Capacitance is often used to count the donors in a semiconductor electrode. Let $q$ be the donor charge laid bare per area of electrode wall when the bands bend by $V$, and let $c=dq/dV$ be the differential capacitance. Then $dV=(1/c)\,dq$, so in a plot of $1/c$ against $q$, area is voltage. The grey box sets the scale: $0.05\times2=0.1$ V.

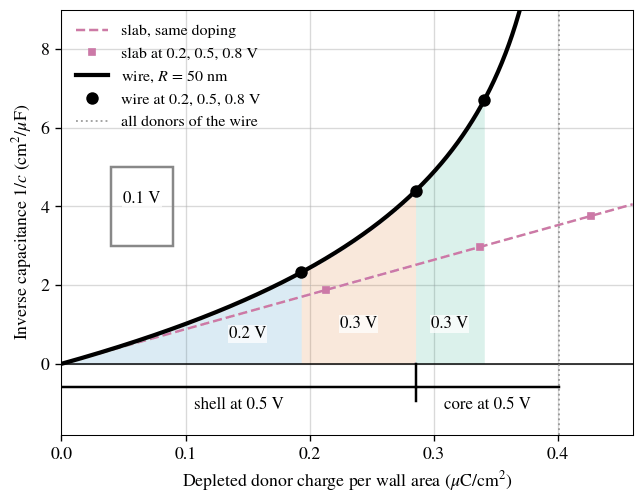

Begin with the dashed line, a thick slab in the depletion approximation. Each new layer of exposed donors widens the depletion zone equally, so $1/c$ grows in proportion to $q$. The steepness of this line carries the doping: more donors per volume mean less widening for the same charge, and a flatter line.

The usual Mott–Schottky plot, $1/c^2$ against $V$, contains the same information, because

$$\frac{d(1/c^2)}{dV}=\frac{2}{c}\,\frac{d(1/c)}{dq}\,\frac{dq}{dV}=2\,\frac{d(1/c)}{dq}.$$

Planar analysis takes the density as inversely proportional to this slope.

Now follow the solid curve, a uniformly doped wire with the same donor density. Depletion eats inward from the wall, leaving a neutral core of radius $a$. As the core's rim shortens, it must retreat further to release the same charge, and each nanometre of retreat adds more to $1/c$. Each effect contributes a factor $R/a$, so the curve is steeper than the slab line by $(R/a)^2$.

The bar below the axis turns this factor into a length. It divides all the wire's donors into those already exposed at 0.5 V and those still in the core. The core's share is $a^2/R^2$, exactly the fraction of the true density that the local planar slope reports. Read it from the bar.

A ruler confirms it. Lay one along the curve at the middle black point: between there and the dotted line, the tangent climbs as far as the slab line does from the origin to the dotted line. Equal rises over unequal runs give the same ratio.

Move the divider to the last black point, at 0.8 V, and the share is about $0.06/0.40=0.15$. The apparent doping has fallen, though every part of the wire is doped alike.